# Appendix A. The assumption of constant gas properties under a laminar impinging jet

Under the centre of a laminar impinging jet the heat transfer coefficient does not depend on the distance from the axis. This appendix derives that result for a gas of constant density, viscosity and conductivity, and then lets these three properties follow the temperature. The coefficient stays uniform. Its value acquires a correction of first order in the temperature difference between wall and jet, which is derived below and evaluated for a component test in a warm air jet.

## A.1 Premises and conventions

A steady, laminar, axisymmetric gas jet strikes a flat, impermeable wall at right angles. The distance from the axis is $r$ and the distance from the wall is $z$; the velocity components in these directions are $u$ and $v$. The subscript $e$ marks the jet gas outside the boundary layer, and the subscript $w$ marks the wall. Temperatures in formulas are absolute. The premises are as follows.

1. The outer flow near the wall is $u_e=ar$, $v_e=-2az$. The strain rate $a>0$ is given and does not depend on the wall temperature. All results refer to the central region in which this form holds.
2. The boundary-layer equations apply, with no slip at the wall. The outer flow imposes the pressure gradient $-dp/dr=\rho_e a^2 r$.
3. The temperatures $T_e$ and $T_w$ are each uniform.
4. The flow is taken in the limit of low Mach number: the pressure in the equation of state is uniform, and viscous heating and compression work are omitted. Gravity is omitted, and the gas neither absorbs nor emits radiation.
5. The specific heat $c_p$ and the Prandtl number $\mathrm{Pr}=\mu c_p/k$ are constants.
6. The density $\rho$, the viscosity $\mu$ and the thermal conductivity $k$ are constants.

Premise 6 is the one under examination. Premises 1 to 5 give the balances of mass, radial momentum and energy:

$$\frac{1}{r}\frac{\partial(\rho r u)}{\partial r}+\frac{\partial(\rho v)}{\partial z}=0, \tag{A1}$$

$$\rho\left(u\frac{\partial u}{\partial r}+v\frac{\partial u}{\partial z}\right)=\rho_e a^2 r+\frac{\partial}{\partial z}\left(\mu\frac{\partial u}{\partial z}\right), \tag{A2}$$

$$\rho c_p\left(u\frac{\partial T}{\partial r}+v\frac{\partial T}{\partial z}\right)=\frac{\partial}{\partial z}\left(k\frac{\partial T}{\partial z}\right). \tag{A3}$$

The heat flux $q=-k_w(\partial T/\partial z)_w$ is counted positive from the wall into the gas, and it contains no radiative part. The heat transfer coefficient is $h=q/(T_w-T_e)$, so one definition serves for a jet that cools the wall and for a jet that warms it. The reduced temperature is

$$\theta=\frac{T-T_e}{T_w-T_e},$$

which equals 1 at the wall and tends to 0 in the jet.

## A.2 The constant-property result

With premise 6 and $\nu=\mu/\rho$, put

$$\eta=z\sqrt{a/\nu},\qquad u=ar f_0'(\eta),\qquad v=-2\sqrt{a\nu}\,f_0(\eta),\qquad \theta=\theta_0(\eta),$$

where a prime denotes $d/d\eta$. This form satisfies (A1). Every term of (A2) is proportional to $r$, and (A3) does not contain $r$, so the radius drops out:

$$f_0'''+2f_0f_0''+1-f_0'^2=0,\qquad \theta_0''+2\,\mathrm{Pr}\,f_0\theta_0'=0. \tag{A4}$$

The boundary conditions are $f_0(0)=f_0'(0)=0$, $f_0'(\infty)=1$, $\theta_0(0)=1$ and $\theta_0(\infty)=0$. One integration of the energy equation gives

$$-\theta_0'=G_0\exp\left(-2\,\mathrm{Pr}\int_0^\eta f_0\,ds\right), \tag{A5}$$

where $G_0=-\theta_0'(0)$ is fixed by the condition that the integral of $-\theta_0'$ across the layer equals 1. The heat transfer coefficient is therefore

$$h_0=G_0(\mathrm{Pr})\,k\sqrt{a/\nu}, \tag{A6}$$

the same at every radius.

The axisymmetric boundary-value problems in this appendix are solved by collocation at 14 Chebyshev points, with the outer conditions imposed at $\eta$ = 4.5 and the nonlinear momentum equation treated by Newton iteration. The solution of (A4) has $f_0''(0)$ = 1.312 and $G_0(1)$ = 0.762. For the assumed Prandtl number of the model gas used below, Pr = 0.7, it gives $G_0$ = 0.665. The power law

$$h_0\approx G_0(1)\,\mathrm{Pr}^{2/5}\,k\sqrt{a/\nu} \tag{A7}$$

replaces this value by 0.661, which is lower by 0.68 %.

For the planar flow $u_e=ax$, with $x$ the distance from the stagnation line, continuity gives $v=-\sqrt{a\nu}\,f_0$. The factor 2 in both equations (A4) then becomes 1, and the coefficient at $\mathrm{Pr}=1$ is 0.570. The rest of the appendix concerns the axisymmetric flow.

## A.3 Where the assumption enters

Premise 6 was used in three places.

First, the density was cancelled from the mass balance (A1). If the density varies, the radial outflow fixes the mass flux $\rho v$ towards the wall, and the velocity $v$ depends on the local temperature as well.

Second, the pressure force $\rho_e a^2r$ in (A2) was divided by the local density and the ratio $\rho_e/\rho$ was set to 1. This is the origin of the term 1 in the momentum equation (A4). The pressure gradient is set by the outer gas, so gas that is denser than the jet receives a smaller acceleration from it, and gas that is lighter receives a larger one.

Third, $\mu$ and $k$ were taken outside the derivatives in (A2) and (A3), and the conductivity in the wall flux was identified with that of the jet.

Because of these steps, (A6) does not specify the temperature at which $k$ and $\nu$ are to be taken. From here on, $h_0$ means (A6) with the jet values $k_e$ and $\nu_e$.

## A.4 The similarity solution with variable properties

Replace premise 6 by an ideal gas whose viscosity follows a power law with a constant exponent $\omega$:

$$\frac{\rho}{\rho_e}=\frac{T_e}{T},\qquad \frac{\mu}{\mu_e}=\frac{k}{k_e}=\left(\frac{T}{T_e}\right)^{\omega}. \tag{A8}$$

The conductivity has the same exponent as the viscosity because $c_p$ and Pr are constant. Define

$$\varepsilon=\frac{T_w-T_e}{T_e},\qquad \frac{T}{T_e}=1+\varepsilon\theta,$$

so that $\varepsilon$ is negative for a wall colder than the jet.

Seek a solution in which the temperature depends on $z$ alone, and measure the distance from the wall by the mass of gas below a given height. This is the Dorodnitsyn–Howarth transformation:

$$\eta=\sqrt{\frac{a}{\nu_e}}\int_0^z\frac{\rho}{\rho_e}\,d\tilde z,\qquad u=arf'(\eta),\qquad \rho v=-2\rho_e\sqrt{a\nu_e}\,f(\eta). \tag{A9}$$

The two terms of (A1) become $2\rho af'$ and $-2\rho af'$, so mass is conserved for any density profile. The first use of premise 6 is thereby absorbed into the coordinate.

In (A2) the inertial terms become $\rho a^2r\,(f'^2-2ff'')$ and the viscous term becomes $\rho a^2r\,(Cf'')'$, with

$$C=\frac{\rho\mu}{\rho_e\mu_e}=(1+\varepsilon\theta)^{\omega-1}. \tag{A10}$$

The pressure force is $\rho a^2r\,(1+\varepsilon\theta)$. In (A3) the same function $C$ appears, since $\rho k/(\rho_ek_e)=C$. Dividing the momentum equation by $\rho a^2r$ and the energy equation by $\rho c_pa(T_w-T_e)/\mathrm{Pr}$ gives

$$(Cf'')'+2ff''+1+\varepsilon\theta-f'^2=0, \tag{A11}$$

$$(C\theta')'+2\,\mathrm{Pr}\,f\theta'=0, \tag{A12}$$

with the same boundary conditions as before. The wall flux contains $k_w$ and, through (A9), the factor $\rho_w/\rho_e$. Their product is $k_eC_w$, so

$$h=G\,k_e\sqrt{a/\nu_e},\qquad G=-C_w\,\theta'(0). \tag{A13}$$

The radius has again dropped out. **The uniformity of $h$ does not rest on constant properties**; it follows from the linear outer flow and the uniform temperatures. What changes is the number $G$, which now depends on $\varepsilon$ and $\omega$ as well as on Pr. At $\varepsilon=0$, equations (A11) and (A12) reduce to (A4), so $h_0$ is the limit of $h$ for a vanishing temperature difference.

Equation (A12) is a linear first-order equation for the reduced flux $-C\theta'$, whose logarithmic derivative is $-2\,\mathrm{Pr}\,f/C$. Integrating it, dividing by $C$ and requiring that $\theta$ fall from 1 to 0 gives

$$\frac{1}{G}=\int_0^\infty\frac{1}{C}\exp\left(-2\,\mathrm{Pr}\int_0^\eta\frac{f}{C}\,ds\right)d\eta. \tag{A14}$$

## A.5 The first correction

### Response of the heat flux

Take $|\varepsilon|$ small and the solution to be differentiable in $\varepsilon$, and write

$$f=f_0+\varepsilon\varphi+O(\varepsilon^2),\qquad C=1+\varepsilon c+O(\varepsilon^2).$$

Then $f/C=f_0+\varepsilon(\varphi-cf_0)$ to first order. Insert this in (A14), multiply by $G_0$, and use (A5) to replace the unperturbed exponential:

$$\frac{G_0}{G}=1-\varepsilon\int_0^\infty(-\theta_0')\left[c+2\,\mathrm{Pr}\int_0^\eta(\varphi-cf_0)\,ds\right]d\eta+O(\varepsilon^2).$$

The double integral can be integrated by parts. The boundary term vanishes at the wall, where the inner integral is zero. It also vanishes at infinity: there $f_0'\to1$, so by (A5) $\theta_0$ decays like a Gaussian, while the inner integral grows no faster than $\eta^2$ for bounded $c$. Inverting the series gives

$$\frac{G}{G_0}=1+\varepsilon\left[\int_0^\infty c\,(-\theta_0')\,d\eta+2\,\mathrm{Pr}\int_0^\infty\theta_0\,(\varphi-cf_0)\,d\eta\right]+O(\varepsilon^2). \tag{A15}$$

A case with a closed solution checks the signs and factors. Let $C$ be the constant $1+\varepsilon$, and delete the term $\varepsilon\theta$ from (A11). A rescaling then solves the equations: $f=C^{1/2}f_0(\eta/C^{1/2})$ and $\theta=\theta_0(\eta/C^{1/2})$, whence $G=C^{1/2}G_0$. The bracket in (A15) must therefore equal 1/2. With $c=1$ and $\varphi=(f_0-\eta f_0')/2$ it is

$$1-\mathrm{Pr}\int_0^\infty\theta_0\,(\eta f_0)'\,d\eta=1-\frac12\int_0^\infty\eta\,\theta_0''\,d\eta=\frac12,$$

where the first step uses an integration by parts and the energy equation (A4).

### Response of the flow

For the gas (A8), expansion of (A10) gives $c=(\omega-1)\theta_0$. The temperature enters both $C$ and the pressure term multiplied by $\varepsilon$, so the first-order change of $\theta$ is not needed at this order. The terms of order $\varepsilon$ in (A11) are

$$\mathcal L\varphi=-\theta_0-(\omega-1)(\theta_0f_0'')',$$

with the linear operator

$$\mathcal L\varphi=\varphi'''+2f_0\varphi''-2f_0'\varphi'+2f_0''\varphi.$$

By linearity $\varphi=\varphi_A+(\omega-1)\varphi_B$, where

$$\mathcal L\varphi_A=-\theta_0,\qquad \mathcal L\varphi_B=-(\theta_0f_0'')'. \tag{A16}$$

Both functions obey $\varphi(0)=\varphi'(0)=\varphi'(\infty)=0$, since $f_0$ already meets the full boundary conditions. Neither depends on $\omega$.

### Result

The first integral in (A15) is elementary, because $\int_0^\infty\theta_0(-\theta_0')\,d\eta=1/2$ for any profile that falls from 1 to 0. Collecting terms gives

$$\boxed{\;\frac{h}{h_0}=1+\Lambda\,\frac{T_w-T_e}{T_e}+O(\varepsilon^2),\qquad \Lambda=A-(1-\omega)B\;} \tag{A17}$$

with two coefficients that depend on the Prandtl number alone:

$$A=2\,\mathrm{Pr}\int_0^\infty\theta_0\,\varphi_A\,d\eta, \tag{A18}$$

$$B=\underbrace{\frac12-2\,\mathrm{Pr}\int_0^\infty\theta_0^2f_0\,d\eta}_{B_k}+\underbrace{2\,\mathrm{Pr}\int_0^\infty\theta_0\,\varphi_B\,d\eta}_{B_\mu}. \tag{A19}$$

The term $A\varepsilon$, called the inertia term here, repairs the second use of premise 6. The term $-(1-\omega)B\varepsilon$, called the transport term, accounts for the variation of $\rho\mu$ and $\rho k$. Within it, $B_k$ comes from $C$ in the energy equation and $B_\mu$ from $C$ in the momentum equation.

## A.6 Values and signs of the coefficients

Solving (A16) at Pr = 0.7 and evaluating the integrals gives the following values.

| Coefficient | Origin | Value |
|---|---|---|
| $A$ | density ratio in the pressure term | 0.0751 |
| $B_k$ | variation of $\rho k$ | 0.384 |
| $B_\mu$ | variation of $\rho\mu$ | -0.114 |
| $B$ | sum of $B_k$ and $B_\mu$ | 0.270 |

Consider a wall colder than the jet, $\varepsilon<0$. The gas near the wall is denser than the jet and is accelerated less by the imposed pressure gradient. Since $A>0$, the mass flux towards the wall, weighted with $\theta_0$ as in (A18), is reduced, and the inertia term lowers $h$.

For $\omega<1$ the same cold gas has $C>1$, because its density rises faster than its conductivity and viscosity fall. The larger $\rho k$ raises $h$, since $B_k>0$. The larger $\rho\mu$ lowers it, since $B_\mu<0$. The sum $B$ is positive, so the transport term raises $h$.

The inertia and transport terms thus have opposite signs for every $\omega<1$, and both reverse for a wall hotter than the jet. They cancel at the exponent

$$\omega_*=1-\frac{A}{B},$$

which is 0.722 at this Prandtl number. For a gas with that exponent, the departure of $h$ from $h_0$ has no term of first order in $\varepsilon$.

## A.7 Size of the correction in a warm-jet component test

A component is tested in an air jet at 80 °C, so that $T_e$ = 353.15 K. Its face lies within the central region of premise 1 and is at 25 °C when the test starts, which gives $\varepsilon$ = −0.156.

The air is represented by the model gas (A8). Besides the Prandtl number above, it has the assumed exponent $\omega$ = 0.7 and, at the jet temperature, the assumed values $\nu_e$ = 20 mm²/s and $k_e$ = 0.03 W/(m K). The strain rate is assumed to be $a$ = 500 s⁻¹. The numbers that follow belong to this model.

The length scale of the layer is $\sqrt{\nu_e/a}$ = 0.20 mm. Equation (A6) gives $h_0$ = 99.8 W/(m² K), and the component initially receives 5.49 kW/m². Across the layer the properties change by the following factors.

| Ratio of wall value to jet value | Formula | Value |
|---|---|---|
| density | $(1+\varepsilon)^{-1}$ | 1.184 |
| viscosity and conductivity | $(1+\varepsilon)^{\omega}$ | 0.888 |
| kinematic viscosity | $(1+\varepsilon)^{1+\omega}$ | 0.750 |
| product $\rho\mu$ | $(1+\varepsilon)^{\omega-1}$ | 1.052 |

The inertia term changes $h$ by -1.17 % and the transport term by 1.26 %. With $\Lambda$ = -0.0060, their sum is

**$\Lambda\varepsilon$ = 0.09 %.**

In magnitude this is less than a third of either term. The relative correction contains neither $a$ nor $k_e$ nor $\nu_e$, so it is the same for any strain rate at which the premises hold.

The size of the omitted orders follows from solving (A11) and (A12) at this $\varepsilon$ without expansion. That solution gives $G/G_0$ = 1.0012, a change of 0.12 %, or 6.7 W/m² in the heat received. The orders beyond the first therefore contribute 0.03 percentage points, less than a fifth of the inertia term in magnitude. The whole effect of variable properties is below half a percent in this setting. It is smaller than the error made by replacing (A6) with the power law (A7).

The near cancellation depends on the assumed exponent. The next table gives the first-order correction for three exponents. It covers the starting state and also a powered component at 125 °C, which the same jet cools and for which $\varepsilon$ = 0.127.

| $\omega$ | $\Lambda$ | $\Lambda\varepsilon$ at 25 °C (%) | $\Lambda\varepsilon$ at 125 °C (%) |
|---|---|---|---|
| 1/2 | -0.0600 | 0.94 | -0.77 |
| 0.7 | -0.0060 | 0.09 | -0.08 |
| 1 | 0.0751 | -1.17 | 0.96 |

Since $\Lambda$ is linear in $\omega$, the first and last rows bound the first-order correction for all exponents between 1/2 and 1. Over that range, and for wall temperatures between the two listed, its largest magnitude is 1.17 %.

The corrections for the cold and the hot wall slope in opposite directions and pass through zero at the same exponent, $\omega_*$ = 0.722, close to the 0.7 assumed for the model gas. The figure shows $\Lambda\varepsilon$ against $\omega$ for walls at 25 °C and 125 °C, with the jet at 80 °C and Pr = 0.7. For the cold wall it also shows the two parts: the inertia term stays at -1.17 %, while the positive transport term falls linearly, balances it at $\omega_*$ and vanishes at $\omega=1$.

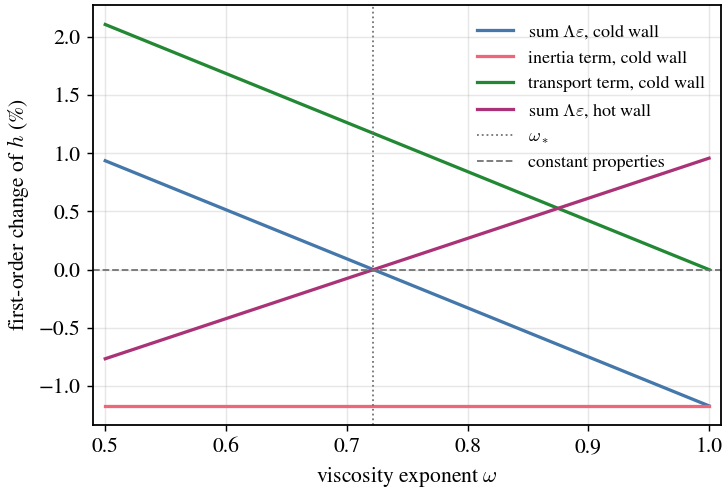

## A.8 Consequence for the choice of a reference temperature

Suppose that (A6) is kept and all properties are evaluated at $T_s=T_e+s(T_w-T_e)$, with a fixed weight $s$. Because

$$k\sqrt{a/\nu}=\frac{c_p}{\mathrm{Pr}}\sqrt{a\rho\mu},$$

the reference temperature acts through the product $\rho\mu$ alone, and the estimate is

$$\frac{h_s}{h_0}=(1+s\varepsilon)^{(\omega-1)/2}=1-\tfrac12(1-\omega)\,s\,\varepsilon+O(\varepsilon^2). \tag{A20}$$

For $\omega\ne1$ this agrees with (A17) to first order when

$$s=2B-\frac{2A}{1-\omega}. \tag{A21}$$

The transport term by itself would call for $s=2B$ = 0.54. The inertia term moves the weight towards the jet temperature, to $s$ = 0.04 for the model gas. For $\omega=1$ the estimate (A20) is independent of $s$, and no reference temperature reproduces the remaining correction $A\varepsilon$.

In the starting state of the test, measured against the unexpanded solution, the jet temperature ($s=0$) gives an error of -0.12 %. The film temperature ($s=1/2$) gives an error of 1.10 %, which is larger in magnitude. Taking $k$ at the jet temperature and $\nu$ at the wall temperature multiplies $h_0$ by $(1+\varepsilon)^{-(1+\omega)/2}$ and gives an error of 15.3 %. This is more than ten times the correction itself.

## A.9 Consequence for the warm-up time

Let the component have a uniform temperature and a heat capacity $c_A$ per unit area of its face, and let it exchange heat with the jet alone and dissipate no power. Take the boundary layer to be quasi-steady, so that (A17) holds at each instant. With $\tau=c_A/h_0$ and $h$ kept to first order, the heat balance $c_A\,dT_w/dt=-h\,(T_w-T_e)$ becomes

$$\frac{d\varepsilon}{dt}=-\frac{\varepsilon\,(1+\Lambda\varepsilon)}{\tau}.$$

Separation of variables gives the time needed to go from an initial value $\varepsilon_i$ to a final value $\varepsilon_f$ of the same sign:

$$t=\tau\left[\ln\frac{\varepsilon_i}{\varepsilon_f}-\ln\frac{1+\Lambda\varepsilon_i}{1+\Lambda\varepsilon_f}\right]\approx\tau\ln\frac{\varepsilon_i}{\varepsilon_f}-\tau\Lambda\,(\varepsilon_i-\varepsilon_f). \tag{A22}$$

The first term on the right is the constant-property time, and the second is its first-order shift. The first term grows without bound as $\varepsilon_f\to0$, whereas the shift tends to the finite value $-\tau\Lambda\varepsilon_i$, because the correction to $h$ fades together with the temperature difference.

For an assumed $c_A$ = 2000 J/(m² K), the time constant is $\tau$ = 20.0 s. With constant properties the component comes within 1 K of the jet temperature after 80.3 s. The first-order shift of this time is -0.02 s for the model gas, and it runs from -0.18 s at $\omega=1/2$ to 0.23 s at $\omega=1$.